## Question: how does the critical miscut for double steps on Si(001) respond to a change?

A vicinal Si(001) substrate for GaP is modelled at zero temperature. The $x$ axis runs across straight steps and $y$ along them. Surface energies are per unit projected area.

- There are two terrace domains. Domain 1 has surface stresses $\sigma_{xx}=\sigma_0-F/2$ and $\sigma_{yy}=\sigma_0+F/2$; in domain 2 they are interchanged.
- In array S, single steps of height $h$ and energies per length $e_A$ and $e_B$ alternate. Domains 1 and 2 have widths $l(1+p)$ and $l(1-p)$, and $p$ minimises the energy.
- In array D, double steps of height $2h$ and energy per length $e_D$ lie $2l$ apart, and all terraces are domain 1.
- Both arrays have the uniform miscut $\tan\theta=h/l$; faceting is excluded.
- Steps interact through the jumps of surface stress, each spread over a Lorentzian of half-width $a$. All terraces are wide compared with $a$, and the substrate is an isotropic elastic half-space.

The assumed parameters are $h$ = 0.14 nm, $a$ = 0.4 nm, $F$ = 1.5 N/m, $e_A$ = 30 meV/nm, $e_B$ = 200 meV/nm and $e_D$ = 130 meV/nm, so the results are those of the model. The elastic constants of Si are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (compiled values, Oses 2018); use their Voigt average.

1. Find the critical miscut $\theta_c$ at which S gives way to D.
2. Predict by reasoning how $\theta_c$ responds to each change below, with the other parameters fixed.
   - (a) $e_D$ falls by $\delta$ = 15 meV/nm.
   - (b) $F$ rises by the fraction $r$ = 10%.
   - (c) All three elastic constants rise by the same fraction $r$.
   - (d) A uniform strain with $\varepsilon=\varepsilon_{xx}-\varepsilon_{yy}$ = ±0.02% is applied.
3. Calculate each response.
4. Decide in each case whether a wafer miscut by 1.0° produces antiphase boundaries in GaP.

## Solution

### 1. The reference state

The surface force density is $f=\partial\sigma_{xx}/\partial x$. It vanishes in D, where the stress is the same on all terraces. In S it consists of line forces $+F$ and $-F$ a distance $l(1+p)$ apart, repeated with period $2l$. Its Fourier coefficients at $k_m=m\pi/l$ are

$$f_m=\frac{F}{2l}\left[1-e^{-ik_ml(1+p)}\right]e^{-|k_m|a}.$$

By the Flamant–Cerruti solution for a half-space of shear modulus $\mu$ and Poisson ratio $\nu$, a tangential load $f_m$ displaces the surface along $x$ by $u_m=(1-\nu)f_m/(\mu|k_m|)$. The relaxation energy is $\gamma_{\rm el}=-\tfrac12\sum_{m\ne0}f_m^*u_m$, or

$$\gamma_{\rm el}=-\frac{2C}{l}\sum_{m=1}^{\infty}\frac{e^{-2\pi ma/l}}{m}\sin^2\frac{m\pi(1+p)}{2}=-\frac{C}{2l}\ln\left[1+\frac{\cos^2(\pi p/2)}{\sinh^2(\pi a/l)}\right],\tag{1}$$

where the stress-domain coefficient is

$$C=\frac{(1-\nu)F^2}{2\pi\mu}.$$

A uniform strain adds $\sigma_{xx}\varepsilon_{xx}+\sigma_{yy}\varepsilon_{yy}$ on each terrace. Apart from a term common to both arrays, this is $-F\varepsilon/2$ on domain 1 and $+F\varepsilon/2$ on domain 2. With (1) expanded for wide terraces,

$$\gamma_S=\frac{e_A+e_B}{2l}-\frac{C}{l}\ln\left[\frac{l}{\pi a}\cos\frac{\pi p}{2}\right]-\frac{F\varepsilon p}{2},\qquad \gamma_D=\frac{e_D}{2l}-\frac{F\varepsilon}{2}.\tag{2}$$

At $\varepsilon=0$ the minimum lies at $p=0$, and $\gamma_S-\gamma_D=(C/l)\ln(l_c/l)$ with

$$\boxed{\,l_c=\pi a\,e^{\Lambda},\qquad \Lambda=\frac{e_A+e_B-e_D}{2C},\qquad \tan\theta_c=\frac{h}{l_c}\,}\tag{3}$$

Double steps have the lower energy for $l<l_c$, that is, for $\theta>\theta_c$.

The Voigt average gives $\mu=(C_{11}-C_{12}+3C_{44})/5$ = 68.0 GPa and the bulk modulus $K=(C_{11}+2C_{12})/3$ = 97.8 GPa, so $\nu=(K-2\mu/3)/[2(K+\mu/3)]$ = 0.218. Then $C$ = 25.7 meV/nm, $\Lambda$ = 1.95, $l_c$ = 8.80 nm and $\theta_c$ = 0.912°. Without the expansion, (1) puts the crossing at $l=\pi a/\operatorname{artanh}(e^{-\Lambda})$ = 8.74 nm, within one per cent of $l_c$.

### 2. Signs by reasoning

Since $\Lambda>0$, a pair of single steps costs more than one double step, and at $l_c$ elastic relaxation just repays the difference. A change that favours D at this spacing extends D to smaller miscuts and lowers $\theta_c$. A change that favours S raises $\theta_c$.

**(a)** Cheaper double steps favour D, so $\theta_c$ **falls**.

**(b)** Larger line forces release more elastic energy in S and leave D unchanged, so $\theta_c$ **rises**.

**(c)** A stiffer substrate yields less to the same forces. S loses part of its gain, so $\theta_c$ **falls**. Because $\nu$ is unchanged and $C\propto F^2/\mu$, the effect is, to first order in $r$, half as large as in (b).

**(d)** S has equal areas of the two domains at zero strain, so its energy in (2) has no term of first order in $\varepsilon$. The energy of D changes by $-F\varepsilon/2$. With the assumed $F>0$, $\theta_c$ **falls for $\varepsilon>0$** and **rises for $\varepsilon<0$**.

### 3. Sizes by calculation

Let primes mark the changed state, and define the response

$$R=\ln\frac{\tan\theta_c'}{\tan\theta_c}=\ln\frac{l_c}{l_c'}.$$

**Changes (a) to (c).** Equation (3) gives $R=\Lambda-\Lambda'$. In (a) the numerator of $\Lambda$ grows by $\delta$. In (b) $C$ is multiplied by $(1+r)^2$, and in (c) it is divided by $1+r$. Hence

$$R_a=-\frac{\delta}{2C},\qquad R_b=\Lambda\left[1-\frac{1}{(1+r)^2}\right]=2\Lambda r+O(r^2),\qquad R_c=-\Lambda r.$$

**Change (d).** The terrace widths in S now readjust. Setting $\partial\gamma_S/\partial p=0$ in (2) gives

$$\tan\frac{\pi p}{2}=s,\qquad s=\frac{F\varepsilon l}{\pi C}.$$

This is the minimum because $\gamma_S$ is convex in $p$. Substitution yields

$$\gamma_S-\gamma_D=\frac{C}{l}\left[G(s)-\ln\frac{l}{l_c}\right],\qquad G(s)=s\left(\frac{\pi}{2}-\arctan s\right)+\frac12\ln(1+s^2).\tag{4}$$

The derivative of the bracket with respect to $\ln l$ is $s(\pi/2-\arctan s)-1$. It is negative for $s\le0$ by inspection, and for $s>0$ because $\arctan(1/s)<1/s$. There is therefore at most one crossing, with D on the side of larger miscut.

Write $y=l_c'/l_c$ and $s_0=F\varepsilon l_c/(\pi C)$, here ±0.204. The crossing obeys $\ln y=G(s_0y)$. Expanding with $G=\pi s/2-s^2/2+\dots$ gives

$$R_d=-\ln y=-\frac{\pi}{2}s_0-\left(\frac{\pi^2}{4}-\frac12\right)s_0^2+O(s_0^3).$$

The numerical roots are $y$ = 1.57 for positive strain and $y$ = 0.771 for negative strain.

| Case | $R$, first order | $R$, full | Critical width (nm) | Critical miscut (degrees) |
|---|---|---|---|---|
| Reference | 0 | 0 | 8.80 | 0.912 |
| (a) lower $e_D$ | −0.292 | −0.292 | 11.8 | 0.681 |
| (b) larger $F$ | 0.389 | 0.338 | 6.28 | 1.28 |
| (c) stiffer substrate | −0.195 | −0.195 | 10.7 | 0.751 |
| (d) $\varepsilon>0$ | −0.320 | −0.454 | 13.8 | 0.579 |
| (d) $\varepsilon<0$ | 0.320 | 0.260 | 6.79 | 1.18 |

All signs agree with part 2. Positive strain has the larger effect of the two strains, in accord with the negative second-order term in $R_d$.

For large positive $s$, $G(s)-\ln s\to1$, so the bracket in (4) decreases towards $1+\ln s_0$ as $l\to\infty$. The crossing disappears when this limit reaches zero, at the strain

$$\varepsilon^*=\frac{\pi C}{Fl_c}\exp(-1),$$

which is 0.0361%. For $\varepsilon\ge\varepsilon^*$, D has the lower energy at every miscut for which the terraces are wide compared with $a$.

The critical miscut $\theta_c$ from (4) is plotted against the strain with all other parameters at their reference values; D has the lower energy above the curve and S below it. The first-order response $R_d=-\pi s_0/2$ matches it near zero strain but overestimates $\theta_c$ on both sides and misses its fall to zero at $\varepsilon^*$ = 0.0361%. A small negative strain is enough to lift $\theta_c$ above the wafer's miscut of 1.0°.

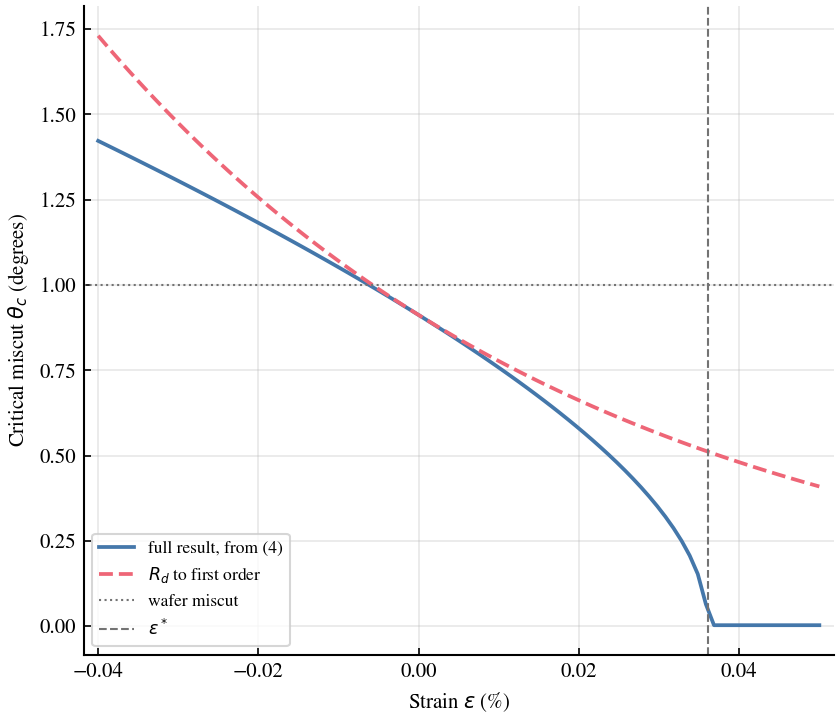

### 4. Consequence for GaP

Take the steps as fixed during growth. Let GaP start with the same element on every terrace and continue in alternating Ga and P planes of spacing $h$. A single step then sets a Ga plane beside a P plane and starts an antiphase boundary. A double step shifts the sequence by a whole Ga–P period and starts none.

The wafer miscut by 1.0° has $l$ = 8.02 nm. Its miscut exceeds the critical value in the reference state, in (a), in (c) and under positive strain, so it is double-stepped and its steps start no antiphase boundaries. In (b) and under negative strain the critical miscut rises above that of the wafer. The surface is then single-stepped and starts $1/l$ = 1.25 × 10⁶ boundaries per centimetre across the steps.